\section*{Temperature span of a caloric cooler with imperfect switches}

\subsection*{One-node model}
An electrocaloric capacitor has a uniform temperature $T$ and a constant heat capacity $C$. Two switches without heat capacity join it to hot and cold reservoirs, with span $\Delta=T_h-T_c$. Applying the field raises $T$ instantly by a fixed step $D>0$; removing it lowers $T$ by $D$. For a time $\tau$ the field is on, the hot switch conducts with $K_{\rm on}$ and the cold switch with $K_{\rm off}$, where $K_{\rm on}>K_{\rm off}>0$. For an equal time the field is off and the conductances are exchanged. Define
\begin{equation}
K=K_{\rm on}+K_{\rm off},\quad r=\frac{K_{\rm on}}{K_{\rm off}},\quad \eta=\frac{r-1}{r+1},\quad x=\frac{K\tau}{C}.
\end{equation}
In each half cycle $C\dot T=-K(T-T_i)$, with $i=1$ for field on, $i=2$ for field off, and
\begin{equation}
T_1=T_c+\frac{K_{\rm on}}{K}\Delta,\qquad T_2=T_c+\frac{K_{\rm off}}{K}\Delta .
\end{equation}

\subsection*{Periodic solution}
With $s$ the elapsed fraction of a half cycle, $T_{\rm on}=T_1+Ae^{-xs}$ and $T_{\rm off}=T_2-Be^{-xs}$. Since $T_1-T_2=\eta\Delta$, the two steps require $A+Be^{-x}=B+Ae^{-x}=D-\eta\Delta$, so
\begin{equation}
A=B=\frac{D-\eta\Delta}{1+e^{-x}}.
\end{equation}
The mean cooling power, positive when heat leaves the cold reservoir, is
\begin{equation}
\begin{split}
P&=\frac12\int_0^1\left[K_{\rm off}(T_c-T_{\rm on})+K_{\rm on}(T_c-T_{\rm off})\right]ds\\
&=\frac K4\left[g\eta(D-\eta\Delta)-(1-\eta^2)\Delta\right],\qquad g=\frac{\tanh(x/2)}{x/2}.
\end{split}
\end{equation}
It falls linearly with $\Delta$ and vanishes at
\begin{equation}
\Delta_0=\frac{g\eta D}{1-\eta^2+g\eta^2}.
\end{equation}
The denominator exceeds $g$ by $(1-g)(1-\eta^2)$, and $0<g<1$, so $\Delta_0<\eta D$ at every finite frequency. Fast cycling, $x\to0$, gives $g\to1$ and reaches the bound:
\begin{equation}\label{eq:fast}
P=\frac{(K_{\rm on}-K_{\rm off})D-(K_{\rm on}+K_{\rm off})\Delta}{4},\qquad
\Delta_0=D\,\frac{r-1}{r+1}.
\end{equation}

\subsection*{Comparison with the general statement}
Take any reversible element of uniform temperature, cycled symmetrically and so fast that it stays at $\lambda T_l$ with the field on and at $T_l$ with the field off. Its entropy balance, $(T_1-\lambda T_l)/\lambda+(T_2-T_l)=0$, fixes $T_l=(T_2+T_1/\lambda)/2$. The cooling power
\begin{equation}
P=\tfrac12\left[K_{\rm off}(T_c-\lambda T_l)+K_{\rm on}(T_c-T_l)\right]
\end{equation}
then vanishes at
\begin{equation}\label{eq:rev}
\Delta_0=(\lambda-1)T_c\,\frac{(r+1)(r-\lambda)}{(r+\lambda)^2}.
\end{equation}
Put $\lambda=1+D/T_c$. As $T_c\to\infty$ at fixed $D$ and $\Delta$, both expressions reduce to Eq.~\eqref{eq:fast}. The fixed step of the one-node model thus represents the limit $D\ll T_c$.

\subsection*{Numbers}
Model a BaTiO$_3$ multilayer capacitor between liquid-metal droplet switches, cooling a chip at $T_c=300$~K. Assume a volume $V=10$~mm$^3$, $D=0.5$~K, $K_{\rm on}=50$~mW/K with a droplet in contact and $K_{\rm off}=5$~mW/K with it withdrawn. Assume also a heat capacity of $3k_B$ for each of the five atoms in a cell. The compiled lattice constants $a=3.994$~\AA{} and $c=4.034$~\AA{} (listed by Wikipedia) give $C=15k_BV/(a^2c)=32.2$~mJ/K, so $C/K=0.585$~s. The following results, at frequency $f=1/(2\tau)$, are the model's.

\begin{center}
\begin{tabular}{ccccc}
$f$ (Hz) & $x$ & $g$ & $P$ at $\Delta=0$ (mW) & $\Delta_0$ (K)\\
\hline
0.1 & 8.54 & 0.234 & 1.32 & 0.196\\
0.5 & 1.71 & 0.811 & 4.56 & 0.380\\
2 & 0.427 & 0.985 & 5.54 & 0.407\\
$\infty$ & 0 & 1 & 5.62 & 0.409
\end{tabular}
\end{center}

Slow cycling costs a smaller fraction of the span than of the zero-span power, because $\Delta_0/(\eta D)>g$. For fast cycling, Eq.~\eqref{eq:rev} gives 0.4089~K, against 0.4091~K from Eq.~\eqref{eq:fast}. With $r=10$, leakage through the off switch limits the span to 82\% of the caloric step.

The span and the zero-span power are compared in the figure as fractions of their fast-cycling values, $\Delta_0/(\eta D)$ and $g$, against the frequency at fixed $r=10$ and $C/K=0.585$~s. The span keeps the larger fraction at every finite frequency: at 0.1~Hz it retains 48\%, the power only 23\%. Both are close to their limits once the half cycle is shorter than $C/K$, that is, for $x<1$ or $f>0.85$~Hz.

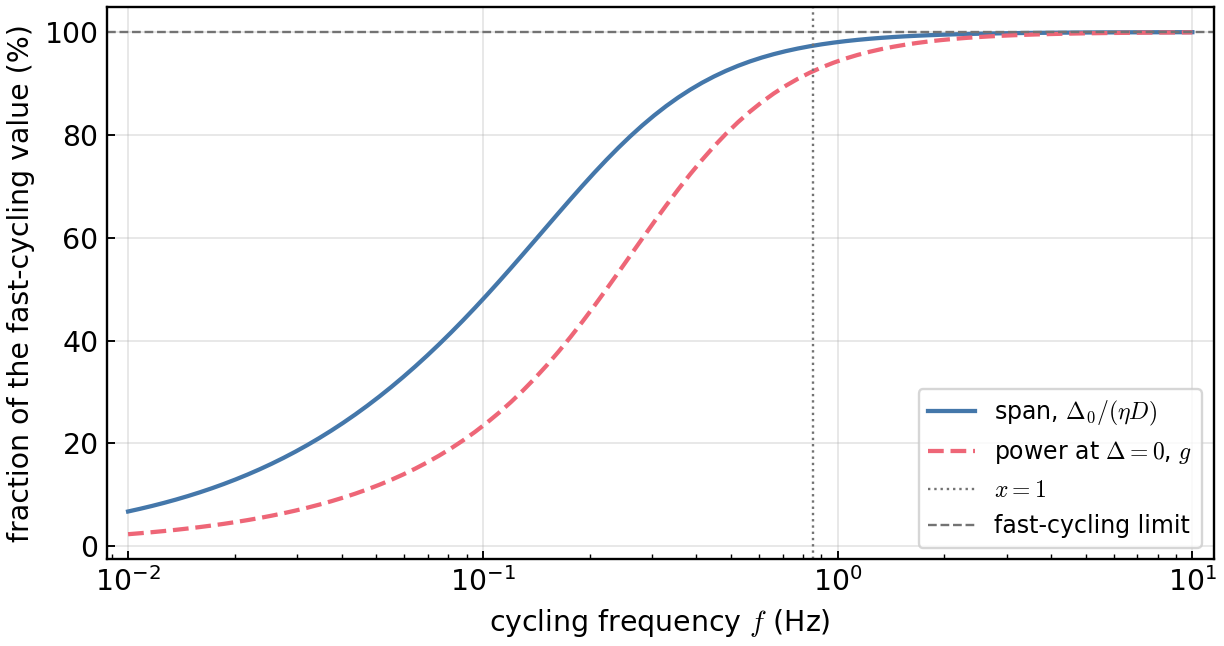

